# Load resistance that makes a snapback curve single-valued

## Statement

A device carries a static current $I$ at a terminal voltage $V$. On the segment $I_a\le I\le I_b$ its characteristic is a continuously differentiable function $V(I)$. A resistor $R\ge 0$ connects it in series to a source of voltage

$$V_s(I)=V(I)+RI .$$

Let

$$\rho=\max_{I_a\le I\le I_b}\left(-\frac{dV}{dI}\right).$$

**(a) Sufficiency.** If $R>\rho$, each source voltage from $V_s(I_a)$ to $V_s(I_b)$ has one operating point on the segment. Its current is a continuously differentiable function of $V_s$, with

$$0<\frac{dI}{dV_s}=\frac{1}{R+V'(I)}\le\frac{1}{R-\rho}.$$

**(b) Sharpness.** Let $V'(I_a)>0$. If $R<\rho$, some source voltage has more than one operating point. If $R=\rho$, the current is not a differentiable function of $V_s$ along the whole segment.

**(c) Voltage ramping.** Let the discretised device equations have a nonsingular Jacobian under current drive along the segment, and let $R>\rho$. Then Newton's method follows the whole segment when $V_s$ is raised in sufficiently small steps, each started from the preceding solution.

## Conventions and premises

The current is positive when it enters the terminal at which $V$ is counted positive. A prime on $V$ or $V_s$ means $d/dI$. Operating points are counted on the given segment; separate solution branches are outside the statement.

For (c), the discretised device has internal unknowns $u\in\mathbb R^N$, equations $F(u,V)=0$ and terminal current $g(u,V)$. All quantities in this part are divided by fixed units, so that norms are defined. The functions $F$ and $g$ are twice continuously differentiable near the segment. The segment is a continuously differentiable curve $x(I)=(u(I),V(I))$ with

$$F(u(I),V(I))=0,\qquad g(u(I),V(I))=I,$$

and the current-drive Jacobian

$$J=\begin{pmatrix}F_u&F_V\\ g_u&g_V\end{pmatrix}$$

is nonsingular at each of its points.

## Proof of (a)

The definition of $\rho$ gives $V'(I)\ge-\rho$. Hence

$$V_s'(I)=R+V'(I)\ge R-\rho>0 .$$

By the mean value theorem $V_s$ is strictly increasing, so no source voltage belongs to two currents. By the intermediate value theorem each value between $V_s(I_a)$ and $V_s(I_b)$ is attained. The inverse function theorem, with one-sided derivatives at the ends, makes the inverse $I(V_s)$ continuously differentiable. Differentiating $V_s(I(V_s))=V_s$ gives $dI/dV_s=1/(R+V')$, and the lower bound on $R+V'$ gives the stated upper bound.

## Proof of (b)

A continuous function attains its maximum on a closed interval, so there is a current $I_*$ with $V'(I_*)=-\rho$.

Let $R<\rho$. Then $V_s'(I_a)=R+V'(I_a)>0$, while $V_s'(I_*)=R-\rho<0$. A continuous one-to-one function on an interval is monotone, and the derivative of a monotone function does not take both signs. Therefore $V_s$ is not one-to-one.

Let $R=\rho$. Then $V_s'(I_*)=0$. If a differentiable inverse $I(V_s)$ existed, the chain rule at $I_*$ would give

$$1=\frac{dI}{dV_s}\,V_s'(I_*)=0,$$

a contradiction.

## Proof of (c)

**The Jacobian with the load.** With unknown $x=(u,V)$ the loaded equations are

$$G(x;V_s)=\begin{pmatrix}F(u,V)\\ V+R\,g(u,V)-V_s\end{pmatrix}=0,\qquad
K=\frac{\partial G}{\partial x}=\begin{pmatrix}F_u&F_V\\ R\,g_u&1+R\,g_V\end{pmatrix}.$$

The last row of $K$ is $R$ times the last row of $J$ plus $(0,1)$. A determinant is linear in each row, so

$$\det K=R\det J+\det F_u .$$

Differentiating the two equations of the curve with respect to $I$ gives

$$J\begin{pmatrix}u'\\V'\end{pmatrix}=\begin{pmatrix}0\\1\end{pmatrix}.$$

Cramer's rule for the last component gives $V'=\det F_u/\det J$. Consequently

$$\boxed{\det K=(R+V')\det J}.$$

For $R>\rho$ both factors are nonzero, and $K$ is nonsingular along the segment. Under direct voltage drive the Jacobian is $F_u$, with $\det F_u=V'\det J$; it is singular at the turning points $V'=0$.

**The step.** The segment is compact and $K$ is continuous, so a number $b$ exists with $\|K^{-1}\|\le b$ on it. There are also numbers $d>0$ and $L>0$ such that $K$ has Lipschitz constant $L$ in the ball of radius $d$ around each point of the segment. Take a source step $\eta$ with

$$0<\eta<\min\left(\frac{d}{2b},\frac{1}{2b^2L}\right).$$

Let $x_0$ be the solution at $V_s$. At the new source voltage its residual is $(0,-\eta)$, so the first Newton correction has norm at most $b\eta$. Since $b^2L\eta<1/2$, the Newton–Kantorovich theorem applies. The iteration converges to a solution within

$$t_-=\frac{1-\sqrt{1-2b^2L\eta}}{bL}=\frac{2b\eta}{1+\sqrt{1-2b^2L\eta}}<2b\eta<d$$

of $x_0$. This solution is the only one in the part of the ball of radius $d$ that lies closer to $x_0$ than

$$t_+=\frac{1+\sqrt{1-2b^2L\eta}}{bL}.$$

**The limit lies on the segment.** By (a), the segment can be written as $x(V_s)$. Differentiating $G(x(V_s);V_s)=0$ gives $dx/dV_s=K^{-1}(0,1)^{T}$, whose norm is at most $b$. The point of the segment at $V_s+\eta$ is therefore at most $b\eta$ from $x_0$. Because $b\eta<d$ and $b\eta<1/(2bL)<t_+$, it lies in the region of uniqueness and is the Newton limit. The bound on $\eta$ is the same at every point, so finitely many steps cover the segment.

## Illustration: open-base avalanche breakdown

**Model.** With the base open, the emitter and collector currents both equal $I$. A fraction $\alpha(I)$ of the emitter current reaches the collector junction, where a leakage current $I_0$ is added. Avalanche multiplication by $M$ gives

$$I=M\,[\alpha(I)I+I_0].$$

The model assumes the Miller law $1/M=1-(V_j/B)^n$ for the collector-junction voltage $V_j$, and a gain $\alpha=\alpha_m I/(I+I_k)$ that rises with current. The forward voltage of the emitter junction is set to zero, and a series resistance $r$ is included. Dividing the current balance by $MI$ and solving for $V_j$ gives

$$V=B\,y^{1/n}+rI,\qquad y=1-\frac{\alpha_m s}{1+s}-\frac{\varepsilon}{s},\qquad s=\frac{I}{I_k},\quad \varepsilon=\frac{I_0}{I_k}.$$

The assumed parameters are $B=$ 60 V, $n=$ 4, $\alpha_m=$ 0.98, $I_k=$ 1 mA, $I_0=$ 0.0001 mA and $r=$ 0.2 kΩ. The segment runs from 0.0002 mA to 40 mA.

**Slope.** Put $H=-dy/ds=\alpha_m/(1+s)^2-\varepsilon/s^2$. The chain rule gives

$$-\frac{dV}{dI}=\frac{B}{nI_k}\,y^{1/n-1}H-r .$$

**Location of the maximum.** With $c=1-1/n$, another differentiation gives

$$\frac{d}{ds}\left(y^{1/n-1}H\right)=y^{1/n-2}\left(cH^2+y\frac{dH}{ds}\right)=\frac{y^{1/n-2}\,P(s)}{s^4(1+s)^4},$$

$$P=c\,[\alpha_m s^2-\varepsilon(1+s)^2]^2+2\,Q(s)\,[\varepsilon(1+s)^3-\alpha_m s^3],$$

$$Q=(1-\alpha_m)s^2+(1-\varepsilon)s-\varepsilon=s(1+s)\,y .$$

Set $\delta=\alpha_m-\varepsilon$. Expansion gives $P=\sum_{k=0}^5p_ks^k$ with

- $p_5=-2(1-\alpha_m)\delta$
- $p_4=c\delta^2+6\varepsilon(1-\alpha_m)-2(1-\varepsilon)\delta$
- $p_3=-4c\varepsilon\delta+6\varepsilon(1-\alpha_m)+6\varepsilon(1-\varepsilon)+2\varepsilon\delta$
- $p_2=c(4\varepsilon^2-2\varepsilon\delta)+2\varepsilon(1-\alpha_m)+6\varepsilon(1-\varepsilon)-6\varepsilon^2$
- $p_1=4c\varepsilon^2+2\varepsilon(1-\varepsilon)-6\varepsilon^2$
- $p_0=(c-2)\varepsilon^2$

For the assumed parameters $p_5,p_4,p_0$ are negative and $p_3,p_2,p_1$ are positive. There are two sign changes, so Descartes' rule allows at most two positive roots, counted with multiplicity.

The quadratic $Q$ has one positive root $s_0$, and $y>0$ for $s>s_0$. There $dQ/ds>0$, hence $dy/ds>0$ and $H\ne0$ at $s_0$, which makes $P(s_0)>0$. Since $P(0)<0$, one root of $P$ lies below $s_0$. Since $P\to-\infty$ for large $s$, the other root $s_*$ lies above it. Thus $-dV/dI$ rises up to $s_*$ and falls afterwards, and $s_*$ gives its maximum on the segment.

**Threshold.** Solving $P(s_*)=0$ gives a current $I_*=$ 0.0568 mA and

$\rho=$ 13.04 kΩ.

**Snapback of the device alone.** The slope $V'$ is positive at both ends of the segment and negative at $I_*$. By the rise and fall just proved, it vanishes twice. The voltage turns down at 0.0103 mA and 59.7 V, and turns up again at 23.7 mA and 34.4 V.

**Load below the threshold.** For $R=$ 5 kΩ, the derivative $V_s'$ also vanishes twice, and $V_s$ turns at 59.76 V and 55.79 V. A source voltage of 58 V lies between these values and has three operating points, at 7.92 × 10⁻⁴ mA, 0.269 mA and 2.75 mA.

**Load above the threshold.** For $R=$ 15 kΩ, part (a) gives one operating point at each source voltage:

| $V_s$ (V) | $I$ (mA) | $V$ (V) |
|---|---|---|
| 58 | 7.89 × 10⁻⁴ | 58.0 |
| 61 | 0.335 | 56.0 |
| 65 | 0.899 | 51.5 |
| 200 | 10.9 | 36.1 |
| 600 | 37.7 | 35.2 |

The first row lies before the snapback, the next three lie on the falling part, and the last lies beyond it. The rising source voltage therefore passes through both turning points of $V(I)$. The current changes by at most $1/(R-\rho)=$ 0.511 mA per volt of source voltage.

The loads below and above the threshold are compared by plotting $V_s=V+RI$ against the current for $R=0$, $R=$ 5 kΩ and $R=$ 15 kΩ, with $B=$ 60 V, $n=$ 4, $\alpha_m=$ 0.98, $I_k=$ 1 mA, $I_0=$ 0.0001 mA and $r=$ 0.2 kΩ held fixed. The line at 58 V meets the curve for $R=$ 5 kΩ three times, but the curve for $R=$ 15 kΩ, which rises throughout, only once.

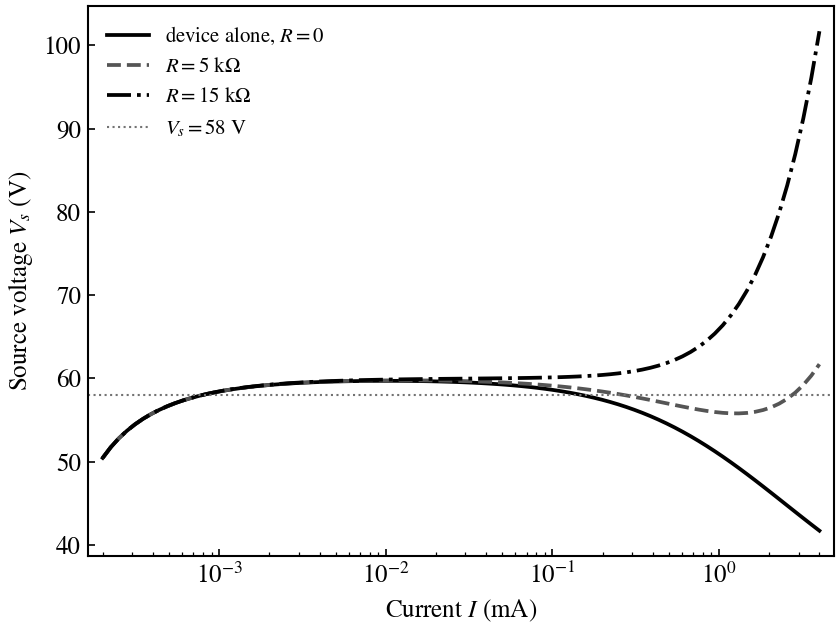

